\section{Lateral profile of an implant through a long mask window}

\subsection{Geometry, conventions and premises}

Let the silicon surface be the plane $x=0$, with the depth $x>0$ measured into the silicon. The coordinate $y$ runs across the window and $z$ runs along it. The window is the strip $|y|<a$, so that $a$ is half of the full window width. The incident fluence $\Phi$ is the number of ions per unit area that arrive in the open strip. The concentration $N(x,y)$ is the expected number of implanted atoms per unit volume at the place where they come to rest. The derivation rests on the following premises.

\begin{enumerate}
\item The beam is parallel to the $x$ axis, and the window walls are parallel to it as well. The walls therefore cast no shadow on the strip, and $\Phi$ is uniform over $|y|<a$.
\item The mask is opaque: an ion that strikes it does not reach the silicon, either directly or after scattering.
\item The window is long, which is expressed by letting it extend over all $z$.
\item Each ion that enters the silicon has the same probability distribution of its displacement from entry point to resting point. The distribution depends neither on the entry point nor on the fluence already received. An ion that leaves the silicon through the plane $x=0$ does not return, whether that plane is open or covered where the ion leaves.
\item At every depth, the displacement along $y$ has a Gaussian distribution with zero mean and the same standard deviation $s_l$. This $s_l$ is the lateral straggle along one transverse axis.
\item The atoms stay where they come to rest; no later diffusion is included.
\end{enumerate}

\subsection{Response to a single entry point}

Let $h(x,\Delta y,\Delta z)$ be the probability density for an ion to come to rest at depth $x$, displaced by $\Delta y$ and $\Delta z$ from its entry point. By premise 4 this one function describes all ions. Its integral over the two transverse displacements is the depth density
\begin{equation}
p(x)=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}
h(x,\Delta y,\Delta z)\,d\Delta y\,d\Delta z .
\label{eq:depth}
\end{equation}
The integral of $p$ over $x>0$ is the retained fraction
\begin{equation}
\eta=\int_0^\infty p(x)\,dx\leq 1 ,
\end{equation}
because some ions may leave through the surface.

If $h$ is integrated over $\Delta z$ alone, the result is the joint density of depth and displacement across the window. A joint density is the density of the first variable times the conditional density of the second. Premise 5 states that the conditional density is the same Gaussian at every depth. Hence
\begin{equation}
\int_{-\infty}^{\infty}h(x,\Delta y,\Delta z)\,d\Delta z
=p(x)\,g(\Delta y),
\qquad
g(u)=\frac{1}{\sqrt{2\pi}\,s_l}
\exp\!\left(-\frac{u^2}{2s_l^2}\right).
\label{eq:factor}
\end{equation}
The function $g$ has unit integral. This factorisation requires no assumption about the shape of $p(x)$, and none about the distribution along $z$ beyond its normalisation.

\subsection{Superposition over the open strip}

An area element $dy'\,dz'$ of the open strip receives $\Phi\,dy'\,dz'$ ions. Its contribution to the expected concentration at $(x,y,z)$ is
\begin{equation}
dN=\Phi\,h(x,y-y',z-z')\,dy'\,dz' .
\end{equation}
The expected value of a sum is the sum of the expected values, so these contributions add. By premises 1 to 3, the sum runs over $-a<y'<a$ and over all $z'$:
\begin{equation}
N(x,y)=\Phi\int_{-a}^{a}dy'\int_{-\infty}^{\infty}dz'\,
h(x,y-y',z-z') .
\end{equation}
In the inner integral, the substitution $\Delta z=z-z'$ removes the coordinate $z$ and leaves the integral in Eq.~\eqref{eq:factor}. Therefore
\begin{equation}
N(x,y)=\Phi\,p(x)\int_{-a}^{a}g(y-y')\,dy' .
\label{eq:convolution}
\end{equation}

The unmasked profile $N_1(x)$ follows from the same superposition with the strip extended over all $y'$. Since $g$ has unit integral,
\begin{equation}
N_1(x)=\Phi\,p(x).
\end{equation}
The masked concentration is thus the product
\begin{equation}
N(x,y)=N_1(x)\,W(y),\qquad
W(y)=\int_{-a}^{a}g(y-y')\,dy' .
\label{eq:product}
\end{equation}
The window factor $W(y)$ is the fraction of the unmasked concentration that remains at lateral position $y$.

\subsection{Evaluation of the window factor}

The error function and its complement are defined by
\begin{equation}
\operatorname{erf}(u)=\frac{2}{\sqrt{\pi}}\int_0^u e^{-t^2}\,dt,
\qquad
\operatorname{erfc}(u)=1-\operatorname{erf}(u).
\end{equation}
Substitute $t=(y'-y)/(\sqrt2\,s_l)$ in $W$. Then $dy'=\sqrt2\,s_l\,dt$, and the exponent becomes $-t^2$. The prefactor is $\sqrt2\,s_l/(\sqrt{2\pi}\,s_l)=1/\sqrt\pi$, so
\begin{equation}
W(y)=\frac{1}{\sqrt\pi}
\int_{-(a+y)/(\sqrt2 s_l)}^{(a-y)/(\sqrt2 s_l)}e^{-t^2}\,dt .
\end{equation}
Splitting the integral at $t=0$ gives half the difference of the error functions at the upper and lower limits. The error function is odd, which turns the difference into a sum. With Eq.~\eqref{eq:product} the result is
\begin{equation}
\boxed{
N(x,y)=\frac{N_1(x)}{2}\left[
\operatorname{erf}\!\left(\frac{a-y}{\sqrt2\,s_l}\right)
+\operatorname{erf}\!\left(\frac{a+y}{\sqrt2\,s_l}\right)
\right].}
\label{eq:result}
\end{equation}
It holds for $x>0$ and every real $y$, under premises 1 to 6.

\subsection{Shape, centre and edge}

Exchanging $y$ and $-y$ exchanges the two terms, so the profile is symmetric about the centre of the window. Differentiation of Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\partial N}{\partial y}
=\frac{N_1(x)}{\sqrt{2\pi}\,s_l}
\left[
\exp\!\left(-\frac{(a+y)^2}{2s_l^2}\right)
-\exp\!\left(-\frac{(a-y)^2}{2s_l^2}\right)
\right].
\label{eq:slope}
\end{equation}
For $y>0$ one has $(a+y)^2>(a-y)^2$. The bracket is then negative, and where $N_1(x)>0$ the concentration falls strictly with distance from the centre. Its largest value at a given depth is
\begin{equation}
N(x,0)=N_1(x)\operatorname{erf}\!\left(\frac{a}{\sqrt2\,s_l}\right).
\end{equation}

At the edge $y=a$ the first error function vanishes, while the argument of the second is $2a/(\sqrt2\,s_l)=\sqrt2\,a/s_l$:
\begin{equation}
N(x,a)=\frac{N_1(x)}{2}
\operatorname{erf}\!\left(\frac{\sqrt2\,a}{s_l}\right).
\label{eq:edge}
\end{equation}
To find how this approaches $N_1/2$, write $t=u+v$ in the integral for $\operatorname{erfc}(u)$ with $u\geq0$. Since $(u+v)^2\geq u^2+v^2$ for $v\geq0$,
\begin{equation}
\operatorname{erfc}(u)
=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(u+v)^2}\,dv
\leq e^{-u^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2}\,dv
=e^{-u^2}.
\label{eq:bound}
\end{equation}
With $u=\sqrt2\,a/s_l$, the deficit of the edge factor obeys
\begin{equation}
0<\frac12-W(a)
=\frac12\operatorname{erfc}\!\left(\frac{\sqrt2\,a}{s_l}\right)
\leq\frac12\exp\!\left(-\frac{2a^2}{s_l^2}\right).
\end{equation}
A wide window, $a/s_l\to\infty$, therefore gives half of the unmasked concentration at its edge.

The steepness at the edge is described by the length $\ell=N/|\partial N/\partial y|$ at $y=a$. Equations~\eqref{eq:slope} and~\eqref{eq:edge} yield
\begin{equation}
\ell=\sqrt{\frac{\pi}{2}}\;s_l\,
\frac{\operatorname{erf}(\sqrt2\,a/s_l)}
{1-\exp(-2a^2/s_l^2)} ,
\label{eq:length}
\end{equation}
which tends to $\sqrt{\pi/2}\,s_l$ for a wide window. The length is independent of depth because $N_1(x)$ cancels.

In the opposite limit, $a\to0$ at fixed $s_l$, the average of the continuous function $g(y-y')$ over the strip tends to $g(y)$. Thus $W(y)/(2a)\to g(y)$, and the lateral profile takes the shape of the response to a line source.

\subsection{Conserved dose and the part beneath the mask}

The integrand of $W$ is positive, so Tonelli's theorem permits integration over $y$ before $y'$. Each entry line then contributes one, and
\begin{equation}
\int_{-\infty}^{\infty}W(y)\,dy=2a .
\label{eq:norm}
\end{equation}
The number of retained atoms per unit window length is consequently $2a\eta\Phi$. Lateral scattering redistributes these atoms without changing their number.

The same order of integration gives the lateral width. For a fixed entry coordinate $y'$, the mean of $y^2$ is $y'^2+s_l^2$. Averaging over the strip gives
\begin{equation}
\langle y^2\rangle
=\frac{1}{2a}\int_{-a}^{a}(y'^2+s_l^2)\,dy'
=\frac{a^2}{3}+s_l^2 .
\label{eq:variance}
\end{equation}
The variance of the uniform entry position and the variance of the lateral displacement add.

Let $F$ be the fraction of the retained atoms that rest beneath the mask, at $|y|>a$. By symmetry and Eq.~\eqref{eq:norm},
\begin{equation}
F=\frac1a\int_a^\infty W(y)\,dy .
\end{equation}
For an entry coordinate $y'$, the probability of resting at $y>a$ is $\tfrac12\operatorname{erfc}[(a-y')/(\sqrt2\,s_l)]$. With $u=a-y'$ this gives
\begin{equation}
F=\frac1a\int_0^{2a}
\frac12\operatorname{erfc}\!\left(\frac{u}{\sqrt2\,s_l}\right)du .
\end{equation}
The derivative of the integrand is $-g(u)$. Integration by parts therefore leads to
\begin{equation}
F=\operatorname{erfc}\!\left(\frac{\sqrt2\,a}{s_l}\right)
+\frac1a\int_0^{2a}u\,g(u)\,du .
\end{equation}
Since $u\,g(u)=-s_l^2\,dg/du$, the last integral equals $s_l^2[g(0)-g(2a)]$, and
\begin{equation}
F=\operatorname{erfc}\!\left(\frac{\sqrt2\,a}{s_l}\right)
+\frac{s_l}{\sqrt{2\pi}\,a}
\left[1-\exp\!\left(-\frac{2a^2}{s_l^2}\right)\right].
\label{eq:fraction}
\end{equation}

\subsection{Contours of constant concentration}

Let $N_c>0$ be a chosen concentration. At a depth where $N_c<N(x,0)$, the equation $N(x,y)=N_c$ has one positive solution $y_c(x)$, because $W$ is continuous, falls strictly for $y>0$ and tends to zero. In terms of complementary error functions the condition is
\begin{equation}
\operatorname{erfc}\!\left(\frac{y_c-a}{\sqrt2\,s_l}\right)
-\operatorname{erfc}\!\left(\frac{y_c+a}{\sqrt2\,s_l}\right)
=\frac{2N_c}{N_1(x)} .
\label{eq:contour}
\end{equation}
The left side equals $2W(y_c)$ and falls as $y_c$ grows. A larger $N_1(x)$ thus moves the contour outward, and the contour reaches farthest sideways at the depth where $N_1$ is largest.

For an explicit depth profile, take
\begin{equation}
N_1(x)=N_p\exp\!\left[-\frac{(x-R_p)^2}{2\sigma_p^2}\right],
\qquad N_p=\frac{\Phi}{\sqrt{2\pi}\,\sigma_p},\qquad x>0,
\label{eq:gaussian}
\end{equation}
with peak depth $R_p>0$ and depth straggle $\sigma_p$. The part of this Gaussian at $x<0$ represents ions that are not retained, so that
\begin{equation}
\eta=\frac12\left[1+\operatorname{erf}\!\left(
\frac{R_p}{\sqrt2\,\sigma_p}\right)\right].
\end{equation}
The farthest lateral point of the contour lies at $x=R_p$. Its deepest point lies at $y=0$, where $W$ is largest. Setting $N_1(x)W(0)=N_c$ and taking the larger root gives, for $N_c<N_pW(0)$,
\begin{equation}
x_c=R_p+\sigma_p
\sqrt{2\ln\!\left(\frac{N_pW(0)}{N_c}\right)} .
\label{eq:deep}
\end{equation}

\subsection{Illustration: boron source--drain implant in silicon}

Consider a model boron implant through a window of full width 100 nm in silicon, so that $a$ is 50 nm. The assumed range parameters are a peak depth $R_p$ of 40 nm, a depth straggle $\sigma_p$ of 18 nm and a lateral straggle $s_l$ of 15 nm. The assumed fluence is 10 nm$^{-2}$, and the silicon has an assumed uniform donor density $N_D$ of 0.001 nm$^{-3}$. The conversions are $1\,\mathrm{nm}^{-2}=10^{14}\,\mathrm{cm}^{-2}$ and $1\,\mathrm{nm}^{-3}=10^{21}\,\mathrm{cm}^{-3}$.

Equation~\eqref{eq:gaussian} gives an unmasked peak concentration $N_p$ of 0.222 nm$^{-3}$. The retained fraction is 0.987. At the peak depth, Eq.~\eqref{eq:result} gives the following lateral profile.

\begin{center}
\begin{tabular}{lll}
\hline
$y$ (nm) & $N/N_1$ & $N$ (nm$^{-3}$)\\
\hline
0 & 0.9991 & 0.2214\\
25 & 0.9522 & 0.2110\\
50 & 0.5000 & 0.1108\\
65 & 0.1587 & 0.0352\\
80 & 0.0228 & 0.0050\\
\hline
\end{tabular}
\end{center}

The edge factor differs from one half by less than one millionth, so this window is wide in the sense of Eq.~\eqref{eq:edge}. The edge length from Eq.~\eqref{eq:length} is 18.8 nm. Equation~\eqref{eq:fraction} places 12.0 per cent of the retained boron beneath the mask, half of it on each side.

How does the lateral straggle change the profile behind a given window? The plot shows $N/N_1$ from Eq.~\eqref{eq:result} against $y$ for the straggle of this example, a smaller one and a larger one, with the full window width held at 100 nm. The two smaller straggles leave the centre almost at the unmasked concentration and give practically one half at the edge, whereas the largest lowers the centre markedly, brings the edge slightly below one half and carries far more boron beneath the mask.

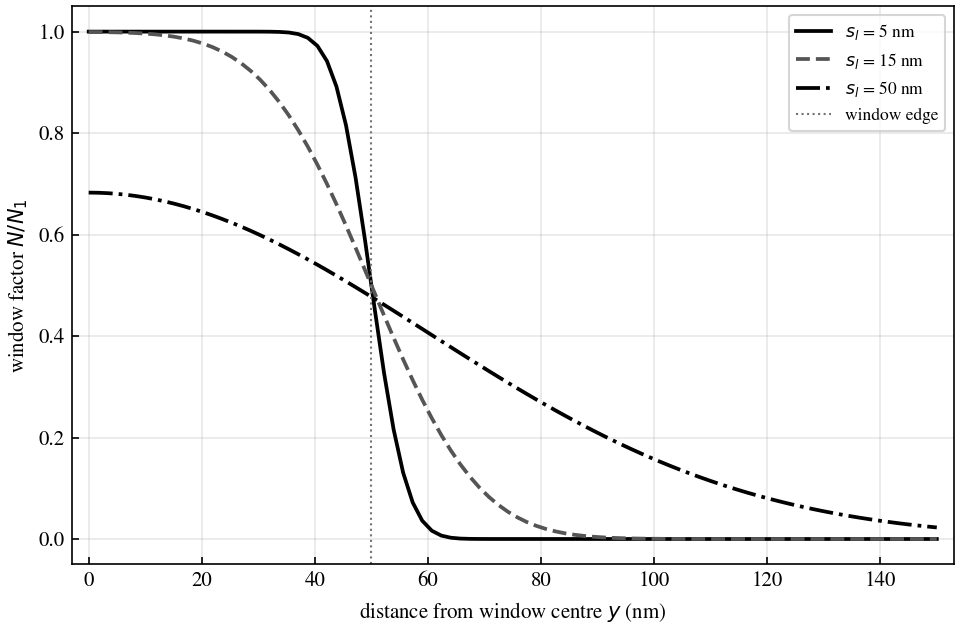

If each boron atom is counted as one acceptor, the net doping changes sign where $N=N_D$. Solving Eq.~\eqref{eq:contour} at $x=R_p$ with $N_c=N_D$ gives $y_c$ equal to 89.2 nm. The as-implanted junction of the model therefore extends 39.2 nm beneath the mask on each side. At the centre of the window, Eq.~\eqref{eq:deep} puts it at a depth of 99.2 nm.